## The character table of the icosahedral group

### Premises and conventions

Let $\tau=(1+\sqrt5)/2$, so that $\tau^2=\tau+1$, $\tau^{-1}=\tau-1$ and $\tau+\tau^{-1}=\sqrt5$. Consider the regular icosahedron centred at the origin with the twelve vertices

$$(0,\pm1,\pm\tau),\qquad(\pm\tau,0,\pm1),\qquad(\pm1,\pm\tau,0),\tag{1}$$

where the signs are independent. It has 30 edges and 20 triangular faces. The icosahedral group $I$ consists of the rotations that map this solid onto itself, and its identity is written $E$. Regularity is used in the following form: any directed edge can be carried into any other by an element of $I$.

Rotations are active, and $R(\mathbf a,\theta)$ is the right-handed rotation through $\theta$ about the unit vector $\mathbf a$. For any rotation $g$,

$$g\,R(\mathbf a,\theta)\,g^{-1}=R(g\mathbf a,\theta),\qquad \operatorname{tr}R(\mathbf a,\theta)=1+2\cos\theta.\tag{2}$$

Representations are complex and finite-dimensional, and the character of a representation $D$ is $\chi(g)=\operatorname{tr}D(g)$. We use three standard theorems for a finite group $\mathcal G$ of order $|\mathcal G|$.

**Orthogonality.** Every representation is a direct sum of irreducible ones, whose characters are orthonormal under

$$\langle\chi,\chi'\rangle=\frac1{|\mathcal G|}\sum_{g}\chi(g)^*\chi'(g).\tag{3}$$

Hence the irreducible representation $\Gamma$ occurs $\langle\chi_\Gamma,\chi\rangle$ times in a representation with character $\chi$, and the latter is irreducible if and only if $\langle\chi,\chi\rangle=1$.

**Completeness.** The number of inequivalent irreducible representations equals the number of conjugacy classes. With $d_\Gamma=\chi_\Gamma(E)$ the dimension of $\Gamma$,

$$\sum_\Gamma d_\Gamma\,\chi_\Gamma(g)=\begin{cases}|\mathcal G|,&g=E,\\0,&g\ne E.\end{cases}\tag{4}$$

**Schur's lemma and projection.** A linear map that commutes with the group vanishes between inequivalent irreducible spaces, and is a multiple of the identity when it maps an irreducible space to itself. The projector onto the part of $D$ that belongs to $\Gamma$ is

$$P_\Gamma=\frac{d_\Gamma}{|\mathcal G|}\sum_g\chi_\Gamma(g)^*D(g).\tag{5}$$

### Order and classes

The two ends of an edge are linearly independent vectors, and a rotation is determined by the images of two such vectors. The elements of $I$ therefore correspond one to one to the possible images of a chosen directed edge. There are $2\times30$ directed edges, so $|I|=60$.

A directed edge singles out a vertex (its start), an edge, and a face (the one on its left, seen from outside). Thus $I$ acts transitively on the vertices, on the faces and on the edges. By the orbit–stabiliser theorem, the subgroups that fix a vertex, a face centre and an edge midpoint have orders $60/12=5$, $60/20=3$ and $60/30=2$. Each consists of rotations about one axis and is therefore cyclic. The set (1) is unchanged by $\mathbf r\to-\mathbf r$, so these points come in opposite pairs, which define 6 fivefold, 10 threefold and 15 twofold axes.

Since $R(\mathbf a,-\theta)=R(-\mathbf a,\theta)$, we may take $0\le\theta\le\pi$ and let $\mathbf a$ run over both directions of each axis. The two directions give different rotations for $0<\theta<\pi$ and the same rotation for $\theta=\pi$. This yields five sets.

| Set | Angle $\theta$ | $\mathbf a$ points to | Number of elements | Order of each element |
|---|---|---|---|---|
| $E$ | $0$ | any direction | 1 | 1 |
| $C_5$ | $2\pi/5$ | a vertex | 12 | 5 |
| $C_5^2$ | $4\pi/5$ | a vertex | 12 | 5 |
| $C_3$ | $2\pi/3$ | a face centre | 20 | 3 |
| $C_2$ | $\pi$ | an edge midpoint | 15 | 2 |

The numbers add up to 60, so the list is complete. By transitivity and the first relation in (2), the members of one set are conjugate to each other. Members of different sets are not conjugate, because conjugation preserves the trace and $1+2\cos\theta$ decreases strictly on $[0,\pi]$. The five sets are therefore the conjugacy classes, and $I$ has five irreducible representations.

### The isomorphism with $A_5$

We first find five objects for $I$ to permute. The half-turns about the $x$, $y$ and $z$ axes each reverse two coordinates, so they preserve the set (1) and belong to $I$. The elements that commute with a given half-turn form a subgroup whose order is the group order divided by the class size, $60/15=4$. For the half-turn about $z$, this subgroup is already filled by $E$ and the three coordinate half-turns. Half-turns about perpendicular axes commute, so $x$ and $y$ are the only twofold axes perpendicular to $z$.

All twofold axes are equivalent under $I$. Each therefore belongs to one and only one triple of mutually perpendicular twofold axes, which we call a frame. The 15 axes form five frames, and $I$ permutes them transitively. This defines a homomorphism from $I$ to the symmetric group $S_5$.

Its kernel is a normal subgroup, that is, a union of classes which contains $E$ and whose size divides 60. A proper subgroup has at most 30 elements. The sizes up to 30 obtained by adding some of the class sizes 12, 12, 15 and 20 to 1 are 13, 16, 21, 25 and 28, and none of them divides 60. Hence $I$ has no normal subgroups besides $\{E\}$ and itself. The action on the frames is not trivial, so its kernel is $\{E\}$.

The elements that permute the frames evenly form a normal subgroup of index at most 2, which by the same argument is all of $I$. The image is thus a set of 60 even permutations of five objects. The alternating group $A_5$ has $5!/2=60$ elements, and therefore

$$I\cong A_5.\tag{6}$$

An isomorphism preserves the order of each element. In $A_5$ the elements of order 5 are the five-cycles, those of order 3 are the three-cycles, and those of order 2 are the products of two disjoint transpositions. The classes $C_5$ and $C_5^2$ therefore fix no frame, $C_3$ fixes two frames, and $C_2$ fixes one.

### Construction of the characters

Characters are listed in the class order $(E,C_5,C_5^2,C_3,C_2)$, and the inner product (3) carries the weights $1,12,12,20,15$.

**The representation $A$.** Assigning the number 1 to every element gives the trivial representation, with $\chi_A=(1,1,1,1,1)$.

**The representation $T_1$.** We define $T_1$ as the representation by the rotation matrices themselves, so that its character is $1+2\cos\theta$. For $\theta=2\pi/5$ and $\theta=4\pi/5$, the vanishing sum of the fifth roots of unity reads $1+2\cos\theta+2\cos2\theta=0$. With $y=1+2\cos\theta$ we have $2\cos2\theta=(y-1)^2-2$, and the condition becomes

$$y^2-y-1=0.$$

The roots are $\tau$ and $1-\tau$, and the larger one belongs to the smaller angle. The angles $2\pi/3$ and $\pi$ give the traces $0$ and $-1$, so

$$\chi_{T_1}=(3,\ \tau,\ 1-\tau,\ 0,\ -1).\tag{7}$$

Because $\tau^2+(1-\tau)^2=3$, the norm is $(9+12\cdot3+0+15)/60=1$, and $T_1$ is irreducible.

**The representation $G$.** When a group permutes a set of objects, it acts on the vector space that has one basis vector for each object. The trace of a permutation matrix is the number of objects left fixed. The sum of the basis vectors is invariant and spans a copy of $A$. Its orthogonal complement is invariant as well, and has as its character the number of fixed objects minus one.

For the five frames, the numbers of fixed objects found above are $(5,0,0,2,1)$. Removing $A$ gives

$$\chi_G=(4,\ -1,\ -1,\ 1,\ 0).\tag{8}$$

The norm is $(16+12+12+20+0)/60=1$, so $G$ is irreducible.

**The representation $H$.** Apply the same construction to the six fivefold axes, regarded as undirected lines. A rotation other than $E$ maps a line through the origin to itself in two cases: the line is its axis, or the rotation is a half-turn about an axis perpendicular to the line. An element of $C_5$ or $C_5^2$ therefore fixes one fivefold axis, and an element of $C_3$ fixes none. The half-turn about $z$ fixes the fivefold axes in the plane $z=0$. According to (1) that plane contains the four vertices $(\pm1,\pm\tau,0)$, and hence two axes. The numbers of fixed objects are $(6,1,1,0,2)$, and removing $A$ gives

$$\chi_H=(5,\ 0,\ 0,\ -1,\ 1).\tag{9}$$

The norm is $(25+0+0+20+15)/60=1$, so $H$ is irreducible.

**The representation $T_2$.** The four representations found so far have different dimensions and are inequivalent, so one remains. Equation (4) at $g=E$ fixes its dimension $d$:

$$d^2=60-1-9-16-25=9,\qquad d=3.$$

We call it $T_2$. For $g\neq E$, equation (4) gives

$$\chi_{T_2}=-\tfrac13\left(1+3\chi_{T_1}+4\chi_G+5\chi_H\right).$$

The bracket equals $3\tau-3$ on $C_5$, $-3\tau$ on $C_5^2$, $1+4-5=0$ on $C_3$, and $1-3+5=3$ on $C_2$. Hence

$$\chi_{T_2}=(3,\ 1-\tau,\ \tau,\ 0,\ -1).\tag{10}$$

Collecting the five rows gives the **character table of $I$**.

| $I$ | $E$ | $12C_5$ | $12C_5^2$ | $20C_3$ | $15C_2$ |
|---|---|---|---|---|---|
| $A$ | $1$ | $1$ | $1$ | $1$ | $1$ |
| $T_1$ | $3$ | $\tau$ | $1-\tau$ | $0$ | $-1$ |
| $T_2$ | $3$ | $1-\tau$ | $\tau$ | $0$ | $-1$ |
| $G$ | $4$ | $-1$ | $-1$ | $1$ | $0$ |
| $H$ | $5$ | $0$ | $0$ | $-1$ | $1$ |

All the characters are real. Since $\tau(1-\tau)=-1$, the two three-dimensional rows have the inner product $(9-12-12+0+15)/60=0$, as orthogonality requires.

### The exchange of $T_1$ and $T_2$

The numbers $u+v\sqrt5$ with rational $u$ and $v$ form the field $\mathbb Q(\sqrt5)$. The map $\sigma:\sqrt5\mapsto-\sqrt5$ preserves sums and products in this field, leaves the rationals fixed, and sends $\tau$ to $1-\tau$.

Choose three linearly independent vertices from (1) as the columns of a matrix $V$. An element $g$ carries them to three vertices, the columns of $V'$, so its rotation matrix is $D(g)=V'V^{-1}$. All entries of $D(g)$ therefore lie in $\mathbb Q(\sqrt5)$. Applying $\sigma$ entry by entry to $D(g)D(g')=D(gg')$ shows that the matrices $\sigma D(g)$ again form a representation. Its character is $\sigma\chi_{T_1}$, which is (10). Thus **the replacement $\sqrt5\to-\sqrt5$ exchanges $T_1$ and $T_2$**, and it leaves the integer characters of $A$, $G$ and $H$ unchanged.

This supplies explicit matrices for $T_2$. For the rotation $r$ through $2\pi/5$ about $(0,1,\tau)$, Rodrigues' rotation formula with $\cos\theta=(\tau-1)/2$ and $\sin\theta=\sqrt{\tau+2}/2$ gives

$$D(r)=\frac12\begin{pmatrix}\tau-1&-\tau&1\\ \tau&1&\tau-1\\ -1&\tau-1&\tau\end{pmatrix},\qquad \sigma D(r)=\frac12\begin{pmatrix}-\tau&\tau-1&1\\ 1-\tau&1&-\tau\\ -1&-\tau&1-\tau\end{pmatrix}.$$

The traces are $\tau$ and $1-\tau$. Since $\sigma$ preserves orthogonality and the unit determinant, $T_2$ represents $r$ by a rotation through $4\pi/5$.

The same exchange follows from (6). Label the frames by integers $x$ modulo 5 so that $r$ acts as $x\mapsto x+1$. The permutation $s:x\mapsto2x$ is a four-cycle, hence odd, and satisfies $srs^{-1}=r^2$. Conjugation by $s$ is an automorphism of $A_5$ which interchanges the classes $C_5$ and $C_5^2$. It preserves each of the other classes, because they are singled out by the orders of their elements. It therefore turns (7) into (10).

### Inversion and selection rules

The inversion $i:\mathbf r\mapsto-\mathbf r$ preserves the icosahedron and commutes with every rotation. Any improper symmetry of the solid is $i$ times a proper one, so the full symmetry group is $I_h=I\times\{E,i\}$, of order 120. Each $\Gamma$ extends to $I_h$ in two ways,

$$\chi_{\Gamma,p}(g)=\chi_\Gamma(g),\qquad\chi_{\Gamma,p}(ig)=p\,\chi_\Gamma(g),\qquad g\in I,\tag{11}$$

with parity $p=+1$ (subscript $\mathrm g$) or $p=-1$ (subscript $\mathrm u$). These ten representations are irreducible, and their squared dimensions add up to 120, so there are no others.

A polar vector changes sign under $i$ and transforms as $T_{1\mathrm u}$. A symmetric second-rank tensor is even under $i$ and transforms as the symmetric square of the vector. If $D(g)$ has eigenvalues $z_a$, the symmetric square has eigenvalues $z_az_b$ with $a\le b$, so its character on $I$ is

$$\tfrac12\left[\chi_{T_1}(g)^2+\chi_{T_1}(g^2)\right]=(6,1,1,0,2)=\chi_A+\chi_H.\tag{12}$$

Here we used that squaring interchanges $C_5$ and $C_5^2$, preserves $C_3$, and sends $C_2$ to $E$.

Now take harmonic vibrations about a configuration of symmetry $I_h$, and keep the electric dipole moment and the symmetric polarisability tensor to first order in the displacements. The infrared and Raman amplitudes of a fundamental are then proportional to the derivatives of these two quantities along its normal coordinate. The first-order terms are linear maps from the displacements to vectors and to symmetric tensors, and they commute with the group. By Schur's lemma they vanish on every irreducible space that does not occur in the target. Under these premises a fundamental is infrared-allowed only for $T_{1\mathrm u}$, and Raman-allowed only for $A_{\mathrm g}$ and $H_{\mathrm g}$.

### Illustration: the C–H stretches of dodecahedrane

We define a model of dodecahedrane, $\mathrm{C_{20}H_{20}}$, by clamping twenty carbon atoms at the vertices of a regular dodecahedron. Each carries a hydrogen atom of mass $m$ that moves along the outward radial direction $\mathbf n_j$, with displacement $q_j$.

**Geometry.** The unit vectors $\mathbf n_j$ point to the face centres of the icosahedron. Adding the three vertices of a face gives, for example, $\tau^2(1,1,1)$ or $\tau^2(\tau^{-1},0,\tau)$. Sign changes and cyclic permutations of the coordinates then generate all twenty directions:

$$\sqrt3\,\mathbf n_j=(\pm1,\pm1,\pm1),\quad(\pm\tau^{-1},0,\pm\tau),\quad(\pm\tau,\pm\tau^{-1},0),\quad(0,\pm\tau,\pm\tau^{-1}).\tag{13}$$

The largest scalar product between different directions is $(\tau+\tau^{-1})/3=\sqrt5/3$. Each bond has three partners at this value, which we call its neighbours.

A symmetry operation permutes the $q_j$ without changing their signs. For a rotation $g=R(\mathbf a,\theta)$, resolving $\mathbf n$ along and across the axis gives

$$\mathbf n\cdot g\mathbf n=\cos\theta+(1-\cos\theta)(\mathbf a\cdot\mathbf n)^2.\tag{14}$$

Inserting the directions (13) yields the following values.

| Class | Axis | Number of bonds | $(\mathbf a\cdot\mathbf n)^2$ | $\mathbf n\cdot g\mathbf n$ |
|---|---|---|---|---|
| $C_5$ | $(0,1,\tau)$ | 10; 10 | $(5+2\sqrt5)/15$; $(5-2\sqrt5)/15$ | $\sqrt5/3$; $1/3$ |
| $C_5^2$ | $(0,1,\tau)$ | 10; 10 | $(5+2\sqrt5)/15$; $(5-2\sqrt5)/15$ | $1/3$; $-\sqrt5/3$ |
| $C_3$ | $(1,1,1)$ | 2; 6; 12 | $1$; $5/9$; $1/9$ | $1$; $1/3$; $-1/3$ |
| $C_2$ | $(0,0,1)$ | 4; 8; 4; 4 | $\tau^2/3$; $1/3$; $\tau^{-2}/3$; $0$ | $\sqrt5/3$; $-1/3$; $-\sqrt5/3$; $-1$ |

For the operation $ig$ the entries of the last column change sign.

**Symmetry species.** A bond is fixed by $g$ when the last column is $1$, and by $ig$ when it is $-1$. The character of the stretches is therefore 20 on $E$, 2 on $C_3$, 4 on $iC_2$, and zero on the other classes. Equations (3) and (11) give the multiplicities

$$\frac{20\,d_\Gamma+40\,\chi_\Gamma(C_3)+60\,p\,\chi_\Gamma(C_2)}{120}.$$

For $(A,T_1,T_2,G,H)$ these are $(1,0,0,1,1)$ at even parity and $(0,1,1,1,0)$ at odd parity, so

$$\Gamma_{\mathrm{CH}}=A_{\mathrm g}\oplus G_{\mathrm g}\oplus H_{\mathrm g}\oplus T_{1\mathrm u}\oplus T_{2\mathrm u}\oplus G_{\mathrm u}.\tag{15}$$

The twenty stretches form six symmetry multiplets, of which one is infrared-allowed and two are Raman-allowed.

**Frequencies.** Let the potential energy of the model be

$$U=\frac k2\sum_jq_j^2+\frac{k'}2\sum_{j,l}M_{jl}\,q_jq_l,$$

where $M_{jl}=1$ if $j$ and $l$ are neighbours and $M_{jl}=0$ otherwise, and where $k>3|k'|$. The equations of motion are $m\ddot{\mathbf q}=-(k+k'M)\mathbf q$. An eigenvalue $\lambda$ of $M$ thus gives the wavenumber

$$\tilde\nu=\frac1{2\pi c}\sqrt{\frac{k+k'\lambda}{m}},\tag{16}$$

with $c$ the speed of light.

Symmetry operations preserve scalar products, so $M$ commutes with the permutation matrices of the bonds. No species is repeated in (15), so by Schur's lemma $M$ acts on each as a number $\lambda_{\Gamma,p}=\operatorname{tr}(MP_{\Gamma,p})/d_\Gamma$. Substituting the projector (5) gives

$$\lambda_{\Gamma,p}=\frac1{120}\sum_{g\in I_h}\chi_{\Gamma,p}(g)\,N(g),\qquad N(g)=\sum_jM_{j,g(j)}.$$

Here $g(j)$ is the image of bond $j$, so $N(g)$ counts the bonds that $g$ carries to a neighbour. The entries $\pm\sqrt5/3$ in the table show that $N=10$ on $C_5$ and $iC_5^2$, that $N=4$ on $C_2$ and $iC_2$, and that $N=0$ on the other classes. With the class sizes 12 and 15, we obtain for the species in (15)

$$\lambda_{\Gamma,p}=\chi_\Gamma(C_5)+p\,\chi_\Gamma(C_5^2)+\frac{1+p}2\,\chi_\Gamma(C_2).\tag{17}$$

In particular $\lambda=\pm(2\tau-1)=\pm\sqrt5$ for $T_{1\mathrm u}$ and $T_{2\mathrm u}$, so the replacement $\sqrt5\to-\sqrt5$ also exchanges their frequencies.

Take the hydrogen mass $m$ = 1.008 amu, an assumed bond force constant $k$ = 500 N/m and an assumed coupling $k'$ = 5 N/m. Equations (16) and (17) give the following spectrum of the model.

| Species | Degeneracy | $\lambda$ | $\tilde\nu$ (cm⁻¹) | Fundamental allowed in |
|---|---|---|---|---|
| $A_{\mathrm g}$ | 1 | $3$ | 2944.7 | Raman |
| $T_{1\mathrm u}$ | 3 | $\sqrt5$ | 2933.8 | infrared |
| $H_{\mathrm g}$ | 5 | $1$ | 2916.0 | Raman |
| $G_{\mathrm u}$ | 4 | $0$ | 2901.5 | neither |
| $G_{\mathrm g}$ | 4 | $-2$ | 2872.4 | neither |
| $T_{2\mathrm u}$ | 3 | $-\sqrt5$ | 2868.9 | neither |

The infrared line of the model lies between its two Raman lines, which are 28.7 cm⁻¹ apart. The triplets $T_{1\mathrm u}$ and $T_{2\mathrm u}$, whose characters differ by the interchange of $\tau$ and $1-\tau$, are separated by 64.9 cm⁻¹, and the upper one is the infrared-allowed level.

How much of this pattern depends on the assumed coupling? The plot shows the six wavenumbers (16) against $k'$ at fixed $k$ = 500 N/m and $m$ = 1.008 amu: they coincide at 2901.5 cm⁻¹ for $k'=0$ and fan out almost linearly, with slopes at that point proportional to $\lambda$. A negative $k'$ reverses the order of the levels and puts $T_{1\mathrm u}$ below $T_{2\mathrm u}$, but for either sign the infrared line lies between the two Raman lines.

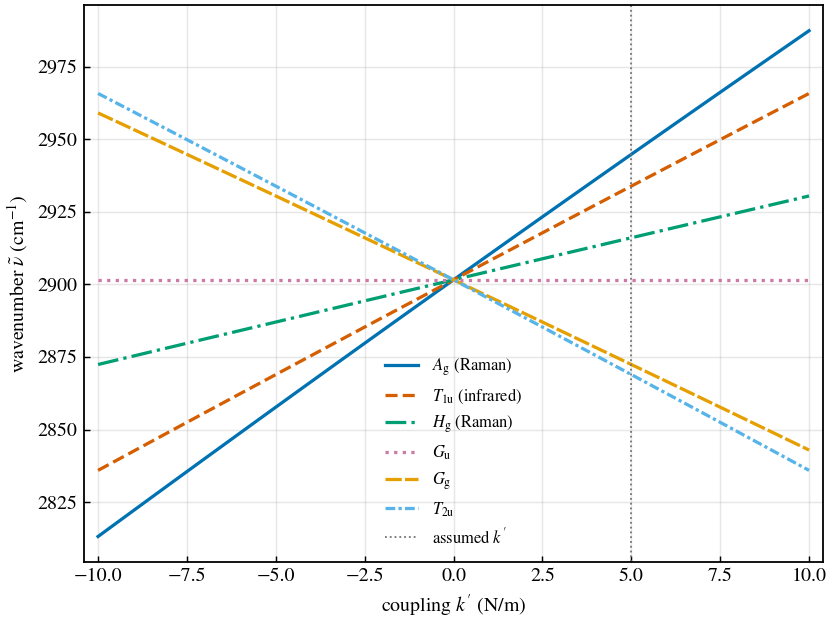

